# Centroid density and diagonal density matrix at order $\hbar^2$

## Premises

**Lecturer:** Take a particle of mass $m$ on a line, with Hamiltonian $H=p^2/2m+V(x)$, in equilibrium at temperature $T$, and write $\beta=1/k_BT$. The potential is smooth and bounded below. It confines the particle in the sense that $e^{-\beta V}$, multiplied by any product of powers of $x$ and derivatives of $V$, is integrable and vanishes at infinity. Primes denote derivatives with respect to $x$. Expansions are formal power series in $\hbar$ at fixed $m$, $\beta$ and $V$.

The diagonal density matrix $\rho(x,x)=\langle x|e^{-\beta H}|x\rangle$ is left unnormalised, so its integral is the partition function $Z=e^{-\beta F}$, where $F$ is the free energy. With imaginary time written as $\beta\hbar u$, Feynman's formula gives $Z$ as a sum over closed paths $x(u)$, $0\le u\le1$, with the weight

$$\exp\left[-\frac{1}{2\lambda^2}\int_0^1\left(\frac{dx}{du}\right)^2du-\beta\int_0^1V(x(u))\,du\right],\qquad \lambda^2=\frac{\beta\hbar^2}{m}.\tag{1}$$

The centroid of a path is $x_c=\int_0^1x(u)\,du$. Collecting the paths with $x(0)=x$ gives $\rho(x,x)$, and collecting those with $x_c=x$ defines the centroid density $\rho_c(x)$. The free-particle diagonal element $A=(2\pi\lambda^2)^{-1/2}$ fixes the normalisation.

**Student:** Both functions are built from the same paths with the same weight. Why should they differ?

**Lecturer:** They assign a given path to different positions, one to its starting point and the other to its mean. Their difference therefore depends on how far a path strays from its mean.

## Problem 1. The size of a free loop

**Lecturer:** Write both densities as averages over the same set of free loops. Then find the second moments of a loop, measured from its centroid and from its starting point. An overbar denotes an average over $u$, and $\langle\cdot\rangle_0$ an average over loop shapes with the kinetic part of the weight (1).

### Solution

**Student:** A closed path is periodic, so I write $x(u)=x_c+\eta(u)$ with

$$\eta(u)=\sqrt2\sum_{n=1}^\infty\left(a_n\cos2\pi nu+b_n\sin2\pi nu\right).\tag{2}$$

By orthogonality the kinetic exponent becomes $-\sum_n(2\pi n)^2(a_n^2+b_n^2)/2\lambda^2$. It does not contain $x_c$, and it makes the coefficients independent Gaussian variables with zero mean and variance $\lambda^2/(2\pi n)^2$. For two points of the loop with separation $r=|u-v|$, the covariance is

$$G(r)=\langle\eta(u)\eta(v)\rangle_0=2\lambda^2\sum_{n=1}^\infty\frac{\cos2\pi nr}{(2\pi n)^2}=\frac{\lambda^2}{2}\left(r^2-r+\frac16\right).$$

The last equality holds because the polynomial has zero mean on $[0,1]$, is symmetric about $r=1/2$, and gives $\lambda^2/(2\pi n)^2$ when integrated against $\cos2\pi nr$. Each point of the loop thus has the same variance about the centroid,

$$\sigma^2=G(0)=\frac{\lambda^2}{12}=\frac{\beta\hbar^2}{12m}.\tag{3}$$

**Lecturer:** Measured from the starting point, the same path is $x(0)+\xi(u)$, with $\xi(u)=\eta(u)-\eta(0)$.

**Student:** Pinning the starting point is a constraint. Doesn't it change the distribution of the shapes?

**Lecturer:** At fixed shape, the change from $x_c$ to $x(0)=x_c+\eta(0)$ is a shift with unit Jacobian, and the kinetic weight is unaffected by a shift. The shapes therefore have the same distribution in both descriptions:

$$\rho_c(x)=A\left\langle e^{-\beta\overline{V(x+\eta)}}\right\rangle_0,\qquad \rho(x,x)=A\left\langle e^{-\beta\overline{V(x+\xi)}}\right\rangle_0.\tag{4}$$

The same shift turns the integral of one over $x$ into the integral of the other. Both integrate to $Z$ before any expansion is made.

**Student:** For the moments, (2) has no constant term, so $\overline\eta=0$ for each path and $\overline\xi=-\eta(0)$. Also $\langle\xi(u)^2\rangle_0=2[G(0)-G(u)]=\lambda^2u(1-u)$, whose average over $u$ is $\lambda^2/6$. Hence

$$\begin{aligned}\langle(\overline\eta)^2\rangle_0&=0,&\qquad\langle\overline{\eta^2}\rangle_0&=\sigma^2,\\ \langle(\overline\xi)^2\rangle_0&=\sigma^2,&\qquad\langle\overline{\xi^2}\rangle_0&=2\sigma^2.\end{aligned}\tag{5}$$

## Problem 2. The centroid density

**Lecturer:** Expand $\rho_c$ through relative order $\hbar^2$, and find the effective potential $W$ defined by $\rho_c=Ae^{-\beta W}$.

### Solution

**Student:** Let $\zeta$ stand for either $\eta$ or $\xi$. Both scale as $\lambda$, which is proportional to $\hbar$, so I need the terms through second order in $\zeta$. Taylor's theorem gives $\overline{V(x+\zeta)}=V+V'\overline\zeta+\tfrac12V''\overline{\zeta^2}+\dots$, with $V$ and its derivatives taken at $x$. The Gaussian weight is even under $\zeta\to-\zeta$, so the odd orders average to zero. Expanding the exponential and averaging leaves

$$\left\langle e^{-\beta\overline{V(x+\zeta)}}\right\rangle_0=e^{-\beta V}\left[1-\frac\beta2V''\langle\overline{\zeta^2}\rangle_0+\frac{\beta^2}{2}V'^2\langle(\overline\zeta)^2\rangle_0+O(\hbar^4)\right].\tag{6}$$

With $\zeta=\eta$ and the first line of (5),

$$\boxed{\rho_c(x)=Ae^{-\beta V}\left[1-\frac{\beta^2\hbar^2}{24m}V''+O(\hbar^4)\right].}\tag{7}$$

Taking the logarithm gives

$$W=V+\frac{\sigma^2}{2}V''+O(\hbar^4)=V+\frac{\beta\hbar^2}{24m}V''+O(\hbar^4).$$

But the force has disappeared. How can a loop of finite size be indifferent to the slope on which it sits?

**Lecturer:** The slope enters through $V'\overline\eta$. The definition of the centroid makes the uphill and downhill excursions of each path cancel, so this term vanishes before the average over paths is taken. The curvature enters through $\overline{\eta^2}$, in which excursions to both sides add.

## Problem 3. The diagonal density matrix

**Lecturer:** Expand $\rho(x,x)$ to the same order, and check its force term with a linear potential.

### Solution

**Student:** I put $\zeta=\xi$ in (6). By the second line of (5), the bracket becomes $1-\beta\sigma^2V''+\tfrac12\beta^2\sigma^2V'^2$, so

$$\boxed{\rho(x,x)=Ae^{-\beta V}\left[1-\frac{\beta^2\hbar^2}{12m}V''+\frac{\beta^3\hbar^2}{24m}V'^2+O(\hbar^4)\right].}\tag{8}$$

The curvature term is twice that in (7), although the loops are the same. Have I counted something twice?

**Lecturer:** Square $\xi=\eta-\eta(0)$ and average over $u$. The cross term vanishes because $\overline\eta=0$, which leaves $\overline{\xi^2}=\overline{\eta^2}+\eta(0)^2$. The first part is the spread of the loop about its centroid. The second is the squared distance between the centroid and the pinned point. They are distinct contributions, and each averages to $\sigma^2$.

**Student:** Then why is the force term positive? A pinned loop is displaced uphill as often as downhill under the free weight.

**Lecturer:** The two displacements multiply the weight by $e^{-\beta V'\overline\xi}$ and $e^{+\beta V'\overline\xi}$. Their mean is $\cosh(\beta V'\overline\xi)$, which is at least 1.

For the check take $V=-fx$ with a constant force $f$. This potential does not confine, but the Gaussian averages in (4) converge at each $x$. Since $\overline\eta=0$, the centroid density is $Ae^{-\beta V}$ to all orders. Since $\overline\xi$ is Gaussian with variance $\sigma^2$,

$$\rho(x,x)=Ae^{-\beta V}\left\langle e^{\beta f\overline\xi}\right\rangle_0=Ae^{-\beta V}\exp\left(\frac{\beta^3\hbar^2f^2}{24m}\right).$$

The first correction from this exponential is the force term of (8).

## Problem 4. One free energy from two densities

**Lecturer:** Return to a confining potential. Define $Z_{\rm cl}=A\int e^{-\beta V}dx=e^{-\beta F_{\rm cl}}$, and let $\langle\cdot\rangle_{\rm cl}$ be the average with the normalised weight $e^{-\beta V}$. Integrate (7) and (8), show that they give the same free energy at order $\hbar^2$, and evaluate the correction for a quartic well.

### Solution

**Student:** Through this order the two integrals are

$$\frac{1}{Z_{\rm cl}}\int\rho_c\,dx=1-\frac{\beta\sigma^2}{2}\langle V''\rangle_{\rm cl},$$

$$\frac{1}{Z_{\rm cl}}\int\rho(x,x)\,dx=1-\beta\sigma^2\langle V''\rangle_{\rm cl}+\frac{\beta^2\sigma^2}{2}\langle V'^2\rangle_{\rm cl}.$$

Problem 1 requires them to be equal, yet one contains a mean squared force and the other does not. What ties the force to the curvature?

**Lecturer:** Integrate the derivative $(V'e^{-\beta V})'=(V''-\beta V'^2)e^{-\beta V}$ over the line. The boundary terms vanish by the confinement premise, so

$$\langle V''\rangle_{\rm cl}=\beta\langle V'^2\rangle_{\rm cl}.\tag{9}$$

The force term therefore cancels half of the curvature term in the second integral, and the two agree. Taking $-\beta^{-1}\ln Z$ gives $F=F_{\rm cl}+\Delta F_2+O(\hbar^4)$, with

$$\boxed{\Delta F_2=\frac{\beta\hbar^2}{24m}\langle V''\rangle_{\rm cl}=\frac{\beta^2\hbar^2}{24m}\langle V'^2\rangle_{\rm cl}.}\tag{10}$$

In the centroid calculation the curvature supplies $\Delta F_2$ directly. In the diagonal calculation it supplies $2\Delta F_2$, and the force supplies $-\Delta F_2$. Dropping the force term from (8) would double the correction.

**Student:** On top of a barrier with $V''<0$, the effective potential $W$ lies below $V$. Couldn't a double well then have a negative correction?

**Lecturer:** The second form of (10) is the average of a square. A confining potential is not constant, so $\Delta F_2>0$. By (9), the regions of positive curvature outweigh those of negative curvature in the thermal average.

**Student:** For the quartic well I choose the model $V=x^4$ in units with $\hbar=m=1$. Then $V''=12x^2$, and the substitution $q=\beta x^4$ gives $\langle x^2\rangle_{\rm cl}=\beta^{-1/2}\,\Gamma(3/4)/\Gamma(1/4)$. Therefore

$$\Delta F_2=\frac{\sqrt\beta}{2}\,\frac{\Gamma(3/4)}{\Gamma(1/4)}.$$

At $\beta$ = 0.5 this equals 0.119. Diagonalising $H$ numerically and summing the Boltzmann factors of its lowest twelve levels gives $F-F_{\rm cl}$ = 0.118, without an expansion in $\hbar$.

## Problem 5. From centroids to positions

**Student:** If both densities give the same free energy, why can't I use either one to average a function of position?

**Lecturer:** The probability density for a position measurement is $\rho(x,x)/Z$, and equal integrals do not imply equal moments. Find the operation that turns $\rho_c$ into $\rho(x,x)$ at order $\hbar^2$. Then express the quantum average $\langle P\rangle$ of a polynomial $P(x)$ through averages $\langle\cdot\rangle_c$ taken with $\rho_c/Z$.

### Solution

**Student:** Subtracting (7) from (8) leaves $\tfrac12\sigma^2(\beta^2V'^2-\beta V'')Ae^{-\beta V}$. This is $\sigma^2/2$ times the second derivative of $Ae^{-\beta V}$. Replacing that function by $\rho_c$ changes the result at relative order $\hbar^4$, so through order $\hbar^2$

$$\rho(x,x)=\rho_c(x)+\frac{\sigma^2}{2}\rho_c''(x).\tag{11}$$

**Lecturer:** A Taylor expansion shows that convolving $\rho_c$ with a normalised Gaussian of variance $\sigma^2$ gives the same two terms. At this order, the position distribution is the centroid distribution broadened by the size of a free loop. The added term is a total derivative, so it moves probability without changing $Z$. Multiply (11) by $P$ and integrate by parts twice:

$$\langle P\rangle=\langle P\rangle_c+\frac{\sigma^2}{2}\langle P''\rangle_c+O(\hbar^4).\tag{12}$$

The choice $P=x$ shows that the means agree at this order. The choice $P=x^2$ then relates the position variance $s^2$ to the centroid variance $s_c^2$:

$$s^2=s_c^2+\frac{\beta\hbar^2}{12m}+O(\hbar^4).$$

**Student:** That difference contains no potential. Is $s_c^2$ then just the classical variance?

**Lecturer:** Divide (7) by its integral to find out. For any polynomial,

$$\langle P\rangle_c=\langle P\rangle_{\rm cl}-\frac{\beta\sigma^2}{2}\left[\langle PV''\rangle_{\rm cl}-\langle P\rangle_{\rm cl}\langle V''\rangle_{\rm cl}\right]+O(\hbar^4).$$

The centroid average departs from the classical one when $P$ is correlated with the curvature. For a harmonic potential the curvature is constant and the bracket vanishes.

## Problem 6. The oscillator, with error bounds

**Student:** A formal series does not tell me the error at a given temperature. How would I know that the $\hbar^2$ term is enough?

**Lecturer:** For $V=m\omega^2x^2/2$ you can bound the remainder. Put $y=\beta\hbar\omega/2$ and find both densities without expanding. Recover (7) and (8), and bound the errors in the free energy and the variance.

### Solution

**Student:** Since $\beta m\omega^2=4y^2/\lambda^2$, the series (2) gives

$$\beta\overline V=\frac{2y^2}{\lambda^2}\left[x_c^2+\sum_{n=1}^\infty(a_n^2+b_n^2)\right].$$

The centroid and the Fourier coefficients remain independent Gaussians. With $z_n=y^2/\pi^2n^2$, the potential divides the variance of $a_n$ and of $b_n$ by $1+z_n$. Each such pair contributes a factor $(1+z_n)^{-1}$ to the average in (4). Euler's product $\prod_n(1+z_n)=\sinh y/y$ then gives

$$\rho_c(x)=A\,\frac{y}{\sinh y}\,e^{-\beta V(x)},\qquad s_c^2=\frac{1}{\beta m\omega^2}=\frac{\lambda^2}{4y^2}.\tag{13}$$

Integration gives $Z=1/(2\sinh y)$, while $Z_{\rm cl}=1/2y$. The factor $y/\sinh y$ begins as $1-y^2/6$, and $y^2/6=\beta^2\hbar^2\omega^2/24$, in agreement with (7).

**Lecturer:** The starting point $x(0)=x_c+\sqrt2\sum_na_n$ is a sum of independent Gaussians, so their variances add:

$$s^2=s_c^2\left[1+\sum_{n=1}^\infty\frac{2z_n}{1+z_n}\right]=s_c^2\,y\coth y.\tag{14}$$

The last step is $y$ times the logarithmic derivative of Euler's product. The Gaussian with this variance and with integral $Z$ is

$$\rho(x,x)=A\sqrt{\frac{2y}{\sinh2y}}\,\exp\left[-\beta V(x)\,\frac{\tanh y}{y}\right].\tag{15}$$

Its expansion is $Ae^{-\beta V}[1-y^2/3+\beta Vy^2/3+\dots]$. Substituting $V''=m\omega^2$ and $V'^2=2m\omega^2V$ in (8) gives the same two corrections.

How differently do the two densities distribute the same total weight? The plot shows (13) and (15), divided by $A$, against $x/s_c$ at $y=1$, together with their expansions (7) and (8) and the classical factor $e^{-\beta V}$. The centroid density keeps the classical shape, scaled by 0.851, while $\rho(x,x)$ encloses the same area as $\rho_c$ but is lower at the centre and higher in the tails; at the centre both expansions fall below the exact values, (8) by more than (7).

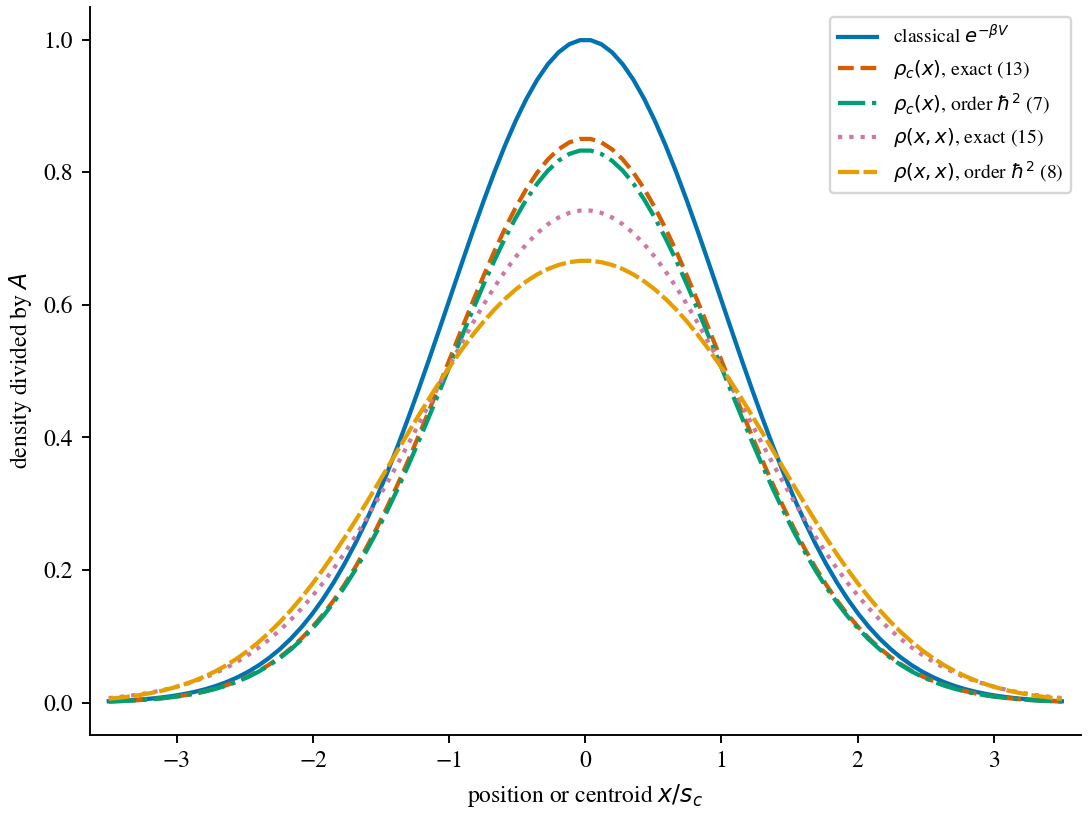

**Student:** That confirms the coefficients. Where do the bounds come from?

**Lecturer:** Write $\beta(F-F_{\rm cl})=\ln(\sinh y/y)=\sum_n\ln(1+z_n)$. For $z>0$ we have $z-z^2/2<\ln(1+z)<z$ and $z-z^2<z/(1+z)<z$. The sums needed are $\sum_nz_n=y^2/6$ and $\sum_nz_n^2=y^4/90$. Applying the inequalities term by term, and using $s_c^2y^2/3=\sigma^2$, gives

$$\frac{y^2}{6}-\frac{y^4}{180}<\beta(F-F_{\rm cl})<\frac{y^2}{6},\tag{16}$$

$$\sigma^2\left(1-\frac{y^2}{15}\right)<s^2-s_c^2<\sigma^2.\tag{17}$$

These hold for every $y>0$. The upper limits are the $\hbar^2$ results, so those results overestimate both corrections for an oscillator. In particular, (17) shows that the broadening in (11) does not keep the variance $\sigma^2$ beyond order $\hbar^2$.

## Problem 7. Aluminium near its Debye temperature

**Lecturer:** Treat the interior of an aluminium wiring line as a bulk crystal of $N$ distinguishable atoms of mass $m$ = 26.98 amu. Assume a harmonic model at fixed volume, in which all atoms and the three Cartesian directions are equivalent. Hold the centre of mass fixed and take $N$ large, so that there are $3N$ modes. Assume that their frequencies follow the normalised Debye distribution $3\omega^2/\omega_D^3$ for $0<\omega<\omega_D$, with $\hbar\omega_D=k_B\Theta$.

For $\Theta$ use the compiled Debye temperature of aluminium, 428 K (listed by Wikipedia, with no measurement temperature stated), and assume it is independent of $T$. The results belong to this model. Find the free-energy correction per atom and the two distributions of an atom's displacement at $T=\Theta$. Bound the errors, and repeat the calculation of the free energy and variances at 300 K and 600 K.

### Solution

**Student:** The correction to $\ln Z$ grows with $N$. How can I truncate a bracket like (7) for a whole crystal?

**Lecturer:** Expand mode by mode. The masses are equal, so an orthogonal transformation to normal coordinates preserves the kinetic term of (1) and turns the potential into a sum of oscillators. The transformation is linear, so it also takes centroids to centroids. Both densities factorise, the free energies add, and the bounds (16) add with them.

**Student:** Then I need three averages over the Debye distribution:

$$\langle\omega^2\rangle_D=\frac35\omega_D^2,\qquad\langle\omega^4\rangle_D=\frac37\omega_D^4,\qquad\langle\omega^{-2}\rangle_D=\frac{3}{\omega_D^2}.$$

The mean curvature per coordinate is $\kappa=m\langle\omega^2\rangle_D$ = 84.4 N/m. Summing (10) over three modes per atom gives

$$\frac{\Delta F_2}{N}=\frac{3\beta\hbar^2\kappa}{24m}=\frac{3k_B\Theta^2}{40\,T}.\tag{18}$$

At $T=\Theta$ this is 2.77 meV per atom. By (9), the classical root-mean-square force per coordinate is $\sqrt{\kappa k_BT}$ = 4.41 eV/nm, and the force form of (10) returns the same free energy. In the diagonal calculation the curvature contributes 5.53 meV per atom, and the force term removes 2.77 meV of it.

**Lecturer:** Now consider one Cartesian displacement $x$ of one atom. It is a linear combination of normal coordinates, so it is Gaussian under either density. Orthogonality and the equivalence of atoms and directions make its variance the average of the mode variances. Call this average $S_c^2$ for the centroid and $S^2$ for the position, and put $t=\Theta/T$. Equations (13) and (12) give, through order $\hbar^2$,

$$S_c^2=\frac{3k_BT}{m\omega_D^2}=\frac{3\hbar^2T}{mk_B\Theta^2},\qquad S^2=S_c^2+\sigma^2,\qquad\frac{\sigma^2}{S_c^2}=\frac{t^2}{36}.\tag{19}$$

The $\hbar^2$ in the second form of $S_c^2$ comes from writing $\omega_D$ in terms of $\Theta$; the expansion holds $\omega_D$ fixed, and $S_c^2$ is the classical variance. At $T=\Theta$ the centroid spread is $S_c$ = 11.2 pm and the loop size is $\sigma$ = 1.87 pm. The position variance exceeds the centroid variance by 2.78 %.

**Student:** But at $T=\Theta$ the highest mode has $\hbar\omega=k_BT$. Why should an expansion in $\hbar$ work when that ratio is 1?

**Lecturer:** The quantities expanded in Problem 6 are the $z_n$, and the largest of them is $(\hbar\omega/2\pi k_BT)^2$. For the highest mode at $T=\Theta$ it equals 0.0253. To bound the total error, average (16) and (17) using $\langle y^2\rangle_D=3t^2/20$ and $\langle y^4\rangle_D=3t^4/112$:

$$0<1-\frac{F-F_{\rm cl}}{\Delta F_2}<\frac{t^2}{168},\qquad0<1-\frac{S^2-S_c^2}{\sigma^2}<\frac{t^2}{100}.\tag{20}$$

At $T=\Theta$ these limits are 0.595 % and 1 %.

**Student:** I can test them against the unexpanded mode averages. With $\nu=\omega/\omega_D$, so that $y=t\nu/2$, equations (13) and (14) give

$$\frac{F-F_{\rm cl}}{N}=9k_BT\int_0^1\nu^2\ln\frac{\sinh y}{y}\,d\nu,\qquad S^2-S_c^2=S_c^2\int_0^1(y\coth y-1)\,d\nu.\tag{21}$$

Numerical integration gives the third and sixth columns below, and (18), (19) and (3) give the other results.

| $T$ (K) | $\Delta F_2/N$ (meV) | $(F-F_{\rm cl})/N$ (meV) | $S_c^2$ (pm²) | $\sigma^2$ (pm²) | $S^2-S_c^2$ (pm²) |
|---|---|---|---|---|---|
| 300 | 3.946 | 3.900 | 88.34 | 4.994 | 4.896 |
| 428 | 2.766 | 2.750 | 126.0 | 3.501 | 3.466 |
| 600 | 1.973 | 1.967 | 176.7 | 2.497 | 2.485 |

At $T=\Theta$ the two relative differences in (20) are 0.588 % and 0.983 %, both inside their limits. Where, then, do the two distributions of the displacement differ?

**Lecturer:** Call the normalised Gaussians $p(x)$ for the position and $p_c(x)$ for the centroid. Raising the variance from $S_c^2$ to $S_c^2+\sigma^2$ gives, through order $\hbar^2$,

$$\frac{p(x)}{p_c(x)}=1+\frac{\sigma^2}{2S_c^2}\left(\frac{x^2}{S_c^2}-1\right)=1+\frac{t^2}{72}\left(\frac{x^2}{S_c^2}-1\right),$$

which is (11) applied to $p_c$. At this order the position density is lower than the centroid density for $|x|<S_c$ and higher for $|x|>S_c$. For the aluminium model at $T=\Theta$, it is lower by 1.39 % at the lattice site, and the two curves cross at $|x|$ = 11.2 pm. The correction averages to zero over $p_c$, because the mean of $x^2$ there is $S_c^2$. The two densities thus distribute the same total weight differently, and both give the free-energy correction $\Delta F_2/N$ = 2.77 meV per atom.